# Confidence limits for a Poisson mean from chi-square quantiles

**Question.** An ion implanter has $k$ unscheduled stops during the operating time of one month. Derive a central confidence interval of level $1-a$ for the expected number of stops, express its limits through chi-square quantiles, and prove that it has the stated coverage. Convert it into intervals for the stop rate and the mean time between stops, and evaluate it for one record.

## Premises and conventions

**P1 (stop process).** Time $\tau$ is operating time, so the clock is halted during repairs. The numbers of stops in disjoint time intervals are independent. In a short interval of length $\delta$, one stop has probability $\lambda\delta+o(\delta)$, and two or more stops have probability $o(\delta)$. The rate $\lambda>0$ is constant and unknown.

**P2 (observation).** The operating time $t$ is fixed in advance, and every stop within it is recorded. The random count is $K$, its observed value is $k$, and the parameter to be estimated is $\mu=\lambda t$.

**P3 (central interval).** A number $a$ with $0<a<1$ is fixed in advance. A rule assigns limits $L_k$ and $U_k$ to each count $k$. The rule is called an *exact central* interval of level $1-a$ if, with probabilities taken from the distribution of $K$ itself,

$$
\Pr(L_K>\mu)\le\frac a2
\quad\text{and}\quad
\Pr(U_K<\mu)\le\frac a2
\qquad\text{for every }\mu>0. \tag{1}
$$

In these statements the limits are random and $\mu$ is fixed.

**P4 (quantiles).** The chi-square distribution with $\nu>0$ degrees of freedom has the distribution function

$$
H_\nu(x)=\int_0^x\frac{u^{\nu/2-1}e^{-u/2}}{2^{\nu/2}\,\Gamma(\nu/2)}\,du,\qquad x\ge0. \tag{2}
$$

The symbol $\chi^2(q;\nu)$ denotes the quantile with probability $q$ to its **left**, so that $H_\nu\big(\chi^2(q;\nu)\big)=q$. The integrand is positive for $u>0$, so this quantile is unique for $0<q<1$.

## Step 1. Distribution of the count

Let $P_j(\tau)$ be the probability of $j$ stops up to time $\tau$, and put $P_{-1}=0$. A total of $j$ stops at time $\tau+\delta$ arises from $j$ earlier stops and no new one, from $j-1$ earlier stops and one new one, or from events of total probability $o(\delta)$. By the independence in P1,

$$
P_j(\tau+\delta)=P_j(\tau)(1-\lambda\delta)+P_{j-1}(\tau)\,\lambda\delta+o(\delta).
$$

Subtracting $P_j(\tau)$, dividing by $\delta$ and letting $\delta\to0$ gives

$$
\frac{dP_j}{d\tau}=\lambda\,(P_{j-1}-P_j),
$$

with $P_0(0)=1$ and $P_j(0)=0$ for $j\ge1$. The functions $Q_j=e^{\lambda\tau}P_j$ then obey $dQ_j/d\tau=\lambda Q_{j-1}$. Hence $Q_0=1$, and repeated integration yields $Q_j=(\lambda\tau)^j/j!$. At $\tau=t$ this is the Poisson law

$$
\Pr(K=j)=p_j(\mu)=e^{-\mu}\frac{\mu^j}{j!},\qquad j=0,1,2,\dots \tag{3}
$$

The exponential series shows that the $p_j$ sum to 1. Since $j\,p_j=\mu\,p_{j-1}$ for $j\ge1$, the expected count is $\mu$. The observed count $k$ is therefore an unbiased estimate of $\mu$.

## Step 2. The two tails as functions of the mean

Define the lower and upper tail probabilities, each including the count $k$ itself:

$$
F_k(\mu)=\Pr(K\le k)=\sum_{j=0}^{k}p_j(\mu),\qquad
G_k(\mu)=\Pr(K\ge k)=1-F_{k-1}(\mu). \tag{4}
$$

With the conventions $F_{-1}=0$ and $p_{-1}=0$, the upper tail at zero is $G_0=1$.

Differentiating (3) gives $dp_j/d\mu=p_{j-1}-p_j$. In the derivative of $F_k$ the terms cancel in pairs, and the last one remains:

$$
\frac{dF_k}{d\mu}=\sum_{j=0}^{k}(p_{j-1}-p_j)=-p_k(\mu),\qquad
\frac{dG_k}{d\mu}=p_{k-1}(\mu). \tag{5}
$$

The function $F_k$ is $e^{-\mu}$ times a polynomial with constant term 1. It equals 1 at $\mu=0$ and tends to 0 as $\mu\to\infty$. Together with (5), this gives two facts:

- For $k\ge0$, $F_k$ falls continuously and strictly from 1 to 0 as $\mu$ increases.
- For $k\ge1$, $G_k$ rises continuously and strictly from 0 to 1 as $\mu$ increases.

Each of these functions therefore takes the value $a/2$ at a single positive $\mu$.

## Step 3. Poisson tails as chi-square probabilities

For an integer $r\ge1$, integrate the second relation of (5) from 0 to $\mu$, using $G_r(0)=0$:

$$
G_r(\mu)=\int_0^\mu\frac{s^{r-1}e^{-s}}{(r-1)!}\,ds.
$$

Substitute $s=u/2$, so that $ds=du/2$ and the upper end becomes $2\mu$. The power $s^{r-1}$ supplies a factor $2^{-(r-1)}$, and the differential supplies another factor $1/2$. With $(r-1)!=\Gamma(r)$,

$$
G_r(\mu)=\int_0^{2\mu}\frac{u^{r-1}e^{-u/2}}{2^{r}\,\Gamma(r)}\,du=H_{2r}(2\mu),
$$

where the last equality is (2) with $\nu=2r$.

The upper tail follows by putting $r=k$. The event $K\le k$ is the complement of $K\ge k+1$, so the lower tail follows by putting $r=k+1$:

$$
G_k(\mu)=H_{2k}(2\mu)\qquad(k\ge1), \tag{6}
$$

$$
F_k(\mu)=1-H_{2k+2}(2\mu)\qquad(k\ge0). \tag{7}
$$

This shift from $k$ to $k+1$ is the origin of the two extra degrees of freedom in (7).

## Step 4. Construction of the limits

Given the count $k$, reject a candidate $\mu$ as too small if $G_k(\mu)<a/2$, and as too large if $F_k(\mu)<a/2$. The retained values satisfy both

$$
G_k(\mu)\ge\frac a2\quad\text{and}\quad F_k(\mu)\ge\frac a2 .
$$

**Lower limit for $k\ge1$.** Since $G_k$ rises with $\mu$, the first condition is equivalent to $\mu\ge L_k$, where $G_k(L_k)=a/2$. By (6), $H_{2k}(2L_k)=a/2$. By P4, $2L_k=\chi^2(a/2;2k)$.

**Lower limit for $k=0$.** Since $G_0=1$, no positive mean is rejected as too small. Hence $L_0=0$.

**Upper limit.** Since $F_k$ falls with $\mu$, the second condition is equivalent to $\mu\le U_k$, where $F_k(U_k)=a/2$. By (7), $H_{2k+2}(2U_k)=1-a/2$. By P4, $2U_k=\chi^2(1-a/2;2k+2)$.

The limits are thus

$$
\boxed{\;
L_k=\begin{cases}0,&k=0,\\ \tfrac12\,\chi^2(a/2;\,2k),&k\ge1,\end{cases}
\qquad
U_k=\tfrac12\,\chi^2(1-a/2;\,2k+2).\;} \tag{8}
$$

For a month without stops, $F_0=e^{-\mu}$ gives the closed form $U_0=\ln(2/a)$.

**The limits are ordered.** For $k\ge1$, definition (4) gives $F_k=1-G_k+p_k$. Therefore

$$
F_k(L_k)=1-\frac a2+p_k(L_k)>\frac a2=F_k(U_k).
$$

Because $F_k$ falls with $\mu$, it follows that $L_k<U_k$. For $k=0$ the same inequality follows from $\ln(2/a)>0$.

**The limits increase with the count.** From $F_{k+1}(U_k)=a/2+p_{k+1}(U_k)>a/2$ it follows that $U_{k+1}>U_k$. For $k\ge1$, $G_{k+1}(L_k)=a/2-p_k(L_k)<a/2$ gives $L_{k+1}>L_k$. Also $L_1>0=L_0$.

## Step 5. Proof of the coverage

Fix any true mean $\mu>0$. The interval can miss it on either side.

**Interval below the mean.** By Step 2, $U_k<\mu$ is equivalent to $F_k(\mu)<a/2$. At fixed $\mu$, the tail $F_k(\mu)$ increases with $k$ and tends to 1. The counts that satisfy the inequality therefore form a set $\{0,1,\dots,m\}$, where $m=-1$ stands for the empty set. Then

$$
\Pr(U_K<\mu)=\Pr(K\le m)=F_m(\mu)<\frac a2. \tag{9}
$$

The last inequality holds because $m$ belongs to the set or, if the set is empty, because $F_{-1}=0$.

**Interval above the mean.** Likewise, $L_k>\mu$ is equivalent to $G_k(\mu)<a/2$; for $k=0$ both statements are false. At fixed $\mu$, the tail $G_k(\mu)$ decreases with $k$ from 1 towards 0. The counts that satisfy the inequality form a set $\{n,n+1,\dots\}$ with $n\ge1$, and

$$
\Pr(L_K>\mu)=\Pr(K\ge n)=G_n(\mu)<\frac a2. \tag{10}
$$

Relations (9) and (10) establish (1), so (8) is an exact central interval in the sense of P3. The two kinds of miss exclude each other because $L_k<U_k$. The coverage probability is consequently

$$
C(\mu)=\Pr(L_K\le\mu\le U_K)=1-F_m(\mu)-G_n(\mu)>1-a. \tag{11}
$$

Under P1 to P4 this holds for every $\mu>0$. The level $1-a$ is thus a lower bound on the coverage, whose value at a given mean follows from (11).

## Step 6. The limits cannot be tightened

Consider another rule whose limits $L'_k$ and $U'_k$ do not decrease with $k$.

Suppose that $U'_k<U_k$ for some $k$, and choose a positive $\mu$ strictly between these two values. Every count up to $k$ then gives an upper limit below $\mu$, so

$$
\Pr(U'_K<\mu)\ge F_k(\mu)>F_k(U_k)=\frac a2 .
$$

This violates (1).

Suppose instead that $L'_k>L_k$ for some $k$, and choose $\mu$ strictly between these two values. Every count from $k$ upward gives a lower limit above $\mu$, so the probability of that miss is at least $G_k(\mu)$. For $k\ge1$ this exceeds $G_k(L_k)=a/2$, and for $k=0$ it equals 1. Again (1) is violated.

Hence every rule with non-decreasing limits that satisfies (1) gives an interval containing (8).

In particular, using $2k$ degrees of freedom for the upper limit at a count $k\ge1$ would replace $U_k$ by the smaller value $U_{k-1}$. As $\mu$ approaches $U_{k-1}$ from above, the lower bound $F_k(\mu)$ on the probability of missing on that side tends to

$$
F_k(U_{k-1})=\frac a2+p_k(U_{k-1})>\frac a2. \tag{12}
$$

## Step 7. Stop rate and mean time between stops

By P1 and (3), the probability of no stop during a further operating time $\tau$ is $e^{-\lambda\tau}$. The mean of a non-negative waiting time is the integral of its survival probability, so the mean operating time between stops is

$$
\theta=\int_0^\infty e^{-\lambda\tau}\,d\tau=\frac1\lambda=\frac t\mu .
$$

Since $t$ is fixed and positive, the event $L_k\le\mu\le U_k$ is the same event as each of

$$
\frac{L_k}{t}\le\lambda\le\frac{U_k}{t},
\qquad
\frac{t}{U_k}\le\theta\le\frac{t}{L_k}. \tag{13}
$$

Both intervals therefore have the coverage (11). For $k=0$ the interval for $\theta$ is unbounded above.

## Numerical illustration

A model implanter obeying P1 and P2 runs for $t$ = 600 operating hours in one month and has $k$ = 7 unscheduled stops. Take $a$ = 0.05, which corresponds to a level of 95 %.

**Limits.** The lower limit needs $2k=14$ degrees of freedom, and the upper limit needs $2k+2=16$. Solving $H_\nu(x)=q$ for $x$ and halving the root, as (8) prescribes, gives:

| Limit | $\nu$ | $q$ | $\chi^2(q;\nu)$ | Expected stops |
|---|---|---|---|---|
| $L_7$ | 14 | 0.025 | 5.629 | 2.814 |
| $U_7$ | 16 | 0.975 | 28.845 | 14.423 |

**Check against the Poisson sums.** Inserting these limits in (4) gives $G_7(L_7)$ = 0.0250 and $F_7(U_7)$ = 0.0250, both equal to $a/2$.

Which means are compatible with the month's record? The plot shows the two tails (4) on a logarithmic scale as functions of the candidate mean $\mu$, with the count held at $k$ = 7. The rising tail $G_7$ crosses $a/2$ = 0.025 at $L_7$ = 2.81 and the falling tail $F_7$ crosses it at $U_7$ = 14.42, so the means between these limits, where neither tail is below $a/2$, are the ones retained.

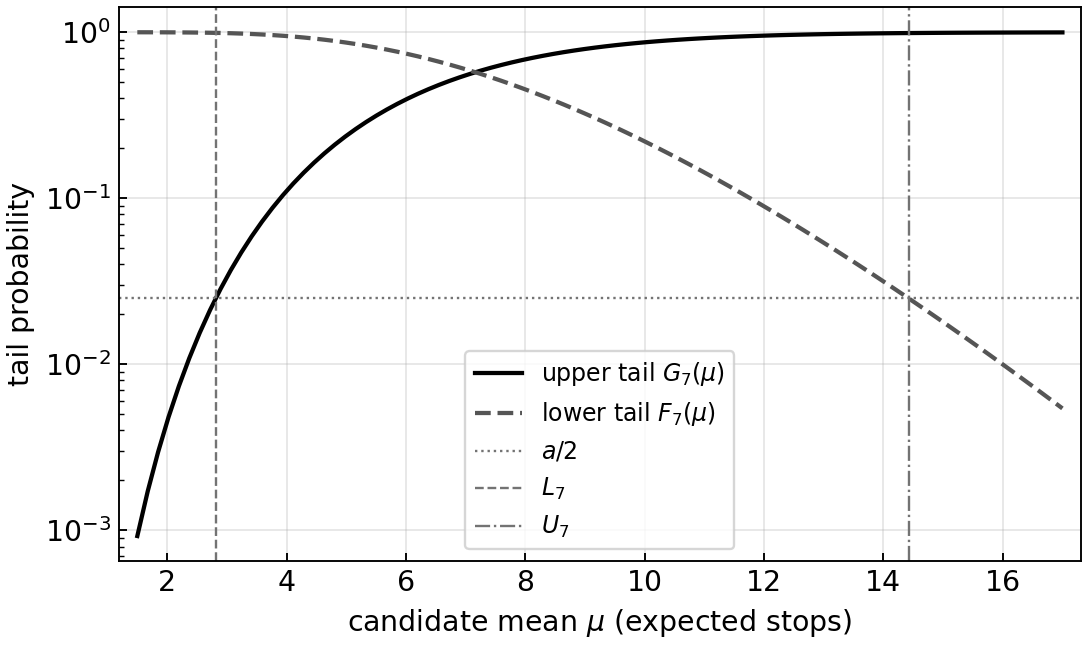

With 14 degrees of freedom the upper limit would be 13.06. By (12), the probability of the interval falling below a mean just above that value would be at least 0.052 in the limit, which exceeds the allowed 0.025.

**Coverage.** To evaluate (11), take an assumed true mean $\mu$ = 6 for the model.

- The tails $F_1$ = 0.0174 and $F_2$ = 0.0620 lie on either side of $a/2$, so $m=1$.
- The tails $G_{11}$ = 0.0426 and $G_{12}$ = 0.0201 lie on either side of $a/2$, so $n=12$.

The interval thus contains this mean for counts from 2 to 11. Its coverage there is $C$ = 0.9626, which is above $1-a$.

**Answer.** At the level of 95 %, equations (8) and (13) give for the month's record:

| Quantity | Estimate | Lower limit | Upper limit |
|---|---|---|---|
| Expected stops $\mu$ | 7 | 2.81 | 14.42 |
| Rate $\lambda$, per operating hour | 0.01167 | 0.00469 | 0.02404 |
| Mean time between stops $\theta$, in operating hours | 85.7 | 41.6 | 213.2 |